# Appendix: Geometric-mean work function of a metallic gate compound

## 1. Statement and conventions

A metallic compound has $n$ atoms in its formula unit, each counted separately. Atom $i$ carries the charge $q_i$, in units of the elementary charge $e$, so that $q_i>0$ means that electrons have been lost. Its electronegativity is the energy slope

$$\chi_i(q_i)=\frac{dE_i}{dq_i},$$

where $E_i$ is the energy of the atom. With $q_i$ a pure number, $\chi_i(q_i)$ is an energy: the cost per electron of removing a small amount of electronic charge to rest at infinity. The potential energy of an electron at rest at infinity is set to zero.

The model takes

$$\chi_i(q_i)=\chi_i\,e^{kq_i},\qquad \chi_i>0, \tag{1}$$

with the same dimensionless constant $k>0$ for every atom. The symbol $\chi_i$ without an argument denotes the value at zero charge. The result to be derived is

$$\boxed{\;\Phi=G\equiv\Big(\prod_{i=1}^{n}\chi_i\Big)^{1/n}\;} \tag{2}$$

for the work function $\Phi$, with the surface dipole omitted. The Fermi level then lies at $E_F=-G$.

The worked case is a model monosilicide MSi with the stoichiometry of NiSi: one metal atom M and one silicon atom per formula unit. Its parameters are assumed: $\chi_{\rm M}$ = 4.4 eV, $\chi_{\rm Si}$ = 4.8 eV and $k$ = 1.2. All numerical results below belong to this model.

## 2. First derivation: equalisation of electronegativity

**Step 1: the common value.** Suppose that two atoms in contact had different electronegativities. Moving a small amount of electronic charge from the atom with the lower value to the atom with the higher value would release energy. Equilibrium therefore requires one common value $X$:

$$\chi_i\,e^{kq_i}=X\qquad\text{for every } i. \tag{3}$$

Since $q_i$ in (3) depends on the atom through $\chi_i$ alone, atoms with the same $\chi_i$ carry the same charge. Every formula unit then has the same total charge, and neutrality of the crystal gives

$$\sum_{i=1}^{n}q_i=0. \tag{4}$$

**Step 2: elimination of the charges.** Equation (3) is solved for the charge:

$$q_i=\frac1k\ln\frac{X}{\chi_i}. \tag{5}$$

The argument of the logarithm is a ratio of energies, so no choice of energy unit enters. Summation over the formula unit and use of (4) give

$$0=\sum_{i=1}^{n}q_i=\frac1k\ln\prod_{i=1}^{n}\frac{X}{\chi_i}
=\frac1k\ln\frac{X^n}{\prod_i\chi_i}.$$

The logarithm vanishes when its argument is one. Hence $X^n=\prod_i\chi_i$, and the positive root is $X=G$. Conversely, the charges (5) with $X=G$ satisfy both (3) and (4), so the solution exists and is unique.

**Step 3: from electronegativity to work function.** Let $N_e$ be the number of electrons. Removing a small amount $\delta$ of electrons from any atom costs $X\delta$, so the chemical potential of the electrons is

$$\mu=\frac{\partial E}{\partial N_e}=-X.$$

In a metal at zero temperature, electrons are added and removed at the same level, the Fermi level $E_F=\mu$. Without a surface dipole, the energy of an electron at rest just outside the surface is the zero defined in Section 1. The work function is the difference of the two energies:

$$\Phi=0-E_F=X=G.$$

This is (2).

**The model monosilicide.** For one M and one Si atom, the result and the charges are

$$\Phi=\sqrt{\chi_{\rm M}\chi_{\rm Si}},\qquad
q_{\rm M}=-q_{\rm Si}=\frac{1}{2k}\ln\frac{\chi_{\rm Si}}{\chi_{\rm M}}.$$

They give $\Phi$ = 4.596 eV and $q_{\rm M}$ = 0.0363. The metal atom is positive because its electronegativity at zero charge is the lower one. The constant $k$ sets the size of the charge transfer but cancels from $\Phi$.

The rising curve of M and the falling curve of Si cross at the same height $\Phi$ for both values of $k$, but at a larger charge for the smaller $k$. Plotted are the electronegativities $\chi_{\rm M}e^{kq}$ and $\chi_{\rm Si}e^{-kq}$ against the charge $q$ moved from Si to M, for $k$ = 1.2 and for half that value, with $\chi_{\rm M}$ = 4.4 eV and $\chi_{\rm Si}$ = 4.8 eV held fixed.

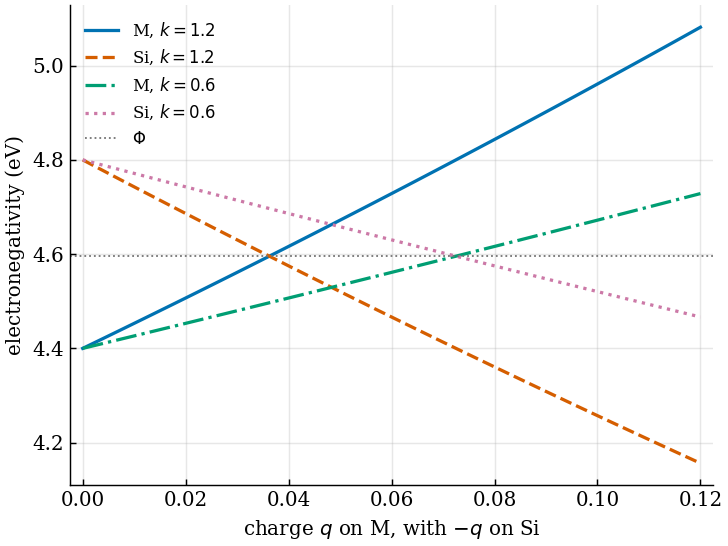

## 3. Second derivation: total energy of a charged crystal

This route does not presuppose (3). It finds the lowest energy of a crystal with a prescribed total charge, and then obtains the work function as the energy needed to remove one electron.

**Step 1: the energy of one atom.** Integration of (1) from zero charge gives

$$E_i(q)=E_i(0)+\int_0^q\chi_i e^{kt}\,dt
=E_i(0)+\frac{\chi_i}{k}\left(e^{kq}-1\right). \tag{6}$$

**Step 2: the energy of the crystal.** Take $N$ atoms forming a whole number $N/n$ of formula units, with total charge $Q=\sum_{i=1}^{N}q_i$. The energy is taken as the sum of the atomic energies:

$$E=C+\frac1k\sum_{i=1}^{N}\chi_i e^{kq_i},\qquad
C=\sum_{i=1}^{N}\left[E_i(0)-\frac{\chi_i}{k}\right]. \tag{7}$$

The constant $C$ is independent of the charges.

**Step 3: minimisation by an inequality.** The arithmetic mean of positive numbers is at least their geometric mean, with equality if and only if the numbers are equal. Applied to the $N$ terms in (7), this gives

$$\frac1N\sum_{i=1}^{N}\chi_i e^{kq_i}
\ \ge\ \Big(\prod_{i=1}^{N}\chi_i e^{kq_i}\Big)^{1/N}
=\Big(\prod_{i=1}^{N}\chi_i\Big)^{1/N}e^{kQ/N}.$$

The product over the crystal is the product over one formula unit raised to the power $N/n$. Its $N$th root is therefore $G$, and

$$E\ \ge\ C+\frac{NG}{k}\,e^{kQ/N}.$$

The bound is reached by the charges

$$q_i=\frac QN+\frac1k\ln\frac{G}{\chi_i}.$$

They make every term equal to $Ge^{kQ/N}$. They also add up to $Q$, because the logarithms sum to zero over each formula unit. The minimum energy is thus

$$E_{\min}(Q)=C+\frac{NG}{k}\,e^{kQ/N}. \tag{8}$$

**Step 4: removal and addition of one electron.** The ionisation energy $I_N$ and electron affinity $A_N$ of the initially neutral crystal follow from (8):

$$I_N=E_{\min}(1)-E_{\min}(0)=\frac{NG}{k}\left(e^{k/N}-1\right),$$

$$A_N=E_{\min}(0)-E_{\min}(-1)=\frac{NG}{k}\left(1-e^{-k/N}\right).$$

Expansion of the exponentials for large $N$ gives

$$I_N=G\left(1+\frac{k}{2N}+\dots\right),\qquad
A_N=G\left(1-\frac{k}{2N}+\dots\right). \tag{9}$$

Both energies tend to $G$ as $N\to\infty$. The gap between removal and addition closes, as a metal requires, and the common limit is the work function: $\Phi=G$. This is (2) again.

**The model monosilicide.** A cluster of 100 atoms with the parameters of Section 1 has $I_N$ = 4.623 eV and $A_N$ = 4.568 eV. The two values bracket the limit $\Phi$ = 4.596 eV.

Equation (8) also gives the energy gained by charge transfer. At $Q=0$ the energy lies below that of the neutral atoms by

$$\Delta=\frac nk\left(\bar\chi-G\right)\ge0,\qquad \bar\chi=\frac1n\sum_{i=1}^{n}\chi_i,$$

per formula unit. For the model monosilicide, $\Delta$ = 7.25 meV.

## 4. Consequences for composition and input data

**Composition.** Let a silicide contain the atomic fraction $x$ of silicon, with $\chi_{\rm M}$ and $\chi_{\rm Si}$ kept fixed. Equation (2) becomes

$$\Phi(x)=\chi_{\rm M}^{\,1-x}\chi_{\rm Si}^{\,x},\qquad
\frac{d\Phi}{dx}=\Phi\ln\frac{\chi_{\rm Si}}{\chi_{\rm M}}.$$

With the assumed parameters, $\chi_{\rm Si}>\chi_{\rm M}$, so the work function rises with the silicon fraction.

| Formula unit | $x$ | Expression for $\Phi$ | $\Phi$ (eV) |
|---|---|---|---|
| M₂Si | 1/3 | $(\chi_{\rm M}^2\chi_{\rm Si})^{1/3}$ | 4.529 |
| MSi | 1/2 | $(\chi_{\rm M}\chi_{\rm Si})^{1/2}$ | 4.596 |
| MSi₂ | 2/3 | $(\chi_{\rm M}\chi_{\rm Si}^2)^{1/3}$ | 4.663 |

**Sensitivity.** Differentiation of $\ln\Phi$ gives

$$\frac{d\Phi}{\Phi}=\frac1n\sum_{i=1}^{n}\frac{d\chi_i}{\chi_i}.$$

In the model monosilicide, a small change of $\chi_{\rm M}$ is passed on to $\Phi$ with the factor $\Phi/(2\chi_{\rm M})$ = 0.522.

**Slope and finite difference.** The inputs $\chi_i$ are slopes at zero charge. Suppose instead that the mean $M_i=(I_i+A_i)/2$ of an atom's first ionisation energy and electron affinity is given, and that (1) holds for $-1\le q\le1$. From (6),

$$I_i=\frac{\chi_i}{k}\left(e^k-1\right),\qquad
A_i=\frac{\chi_i}{k}\left(1-e^{-k}\right),\qquad
M_i=\chi_i\,\frac{\sinh k}{k}.$$

The work function in terms of these means is

$$\Phi=\frac{k}{\sinh k}\Big(\prod_{i=1}^{n}M_i\Big)^{1/n}.$$

Inserting $M_i$ directly for $\chi_i$ in (2) would multiply the result by $\sinh k/k$, which is 1.26 for the assumed $k$.

## 5. What each route assumes

**Premises shared by both routes.**

1. The charge dependence is exponential, with one $k$ for all atoms.
2. The electronegativity of an atom depends on its own charge and not on the charges of other atoms.
3. Atomic charges vary continuously.
4. The compound is metallic and neutral, and its electrons are at zero temperature.
5. No surface dipole is present. If the electron potential energy rises by $D$ on crossing the surface outwards, the work function becomes $G+D$.

**The first route** takes equalisation as its equilibrium condition and identifies the common electronegativity with $-E_F$. Its algebra holds for any nonzero $k$. The sign $k>0$ is needed for the equalised state to be an energy minimum.

**The second route** takes an additive total energy and its minimum at fixed charge. Equalisation is an outcome: it is the condition for equality in the inequality of Step 3. The sign $k>0$ enters when the lower bound on the sum is turned into a lower bound on the energy. The work function is defined by removing a whole electron, so the limit $N\to\infty$ is needed.

Two of the shared premises can be relaxed within the model, which shows what they contribute.

**Different constants $k_i$.** Let each atom have its own $k_i>0$. Equation (5) becomes $q_i=k_i^{-1}\ln(X/\chi_i)$, and neutrality gives

$$X=\prod_{i=1}^{n}\chi_i^{\,w_i},\qquad
w_i=\frac{1/k_i}{\sum_j1/k_j}. \tag{10}$$

The result is a weighted geometric mean in which an atom with a smaller $k_i$ counts more. Equal constants give $w_i=1/n$ and restore (2). If $k_{\rm M}$ stays at 1.2 and $k_{\rm Si}$ is assumed to be 0.9, the model monosilicide has $X$ = 4.624 eV.

**Potentials from the other atoms.** In the monosilicide, let M carry $q$ and Si carry $-q$. Suppose that the other ions lower the electronegativity of M by $\alpha q$ and raise that of Si by the same amount, with $\alpha>0$ an energy. Equalisation then reads

$$X=\chi_{\rm M}e^{kq}-\alpha q=\chi_{\rm Si}e^{-kq}+\alpha q. \tag{11}$$

Moving the terms in $\alpha q$ to the side of $X$ and multiplying the two equations gives

$$(X+\alpha q)(X-\alpha q)=\chi_{\rm M}\chi_{\rm Si}
\quad\Longrightarrow\quad
X=\sqrt{G^2+\alpha^2q^2}. \tag{12}$$

The positive root applies because the sum of the two factors, $2X$, is a sum of positive exponential terms. The charge follows from the second equality in (11), that is, from the zero of

$$F(q)=\chi_{\rm M}e^{kq}-\chi_{\rm Si}e^{-kq}-2\alpha q.$$

Its slope obeys $F'(q)\ge2(kG-\alpha)$, again by the inequality of the means. For $\alpha<kG$ the zero is therefore unique. With an assumed $\alpha$ = 2 eV, which satisfies this condition, the charge is $q$ = 0.0569. Equation (12) then places $X$ above the geometric mean by 1.4 meV. Setting $\alpha=0$ restores (2).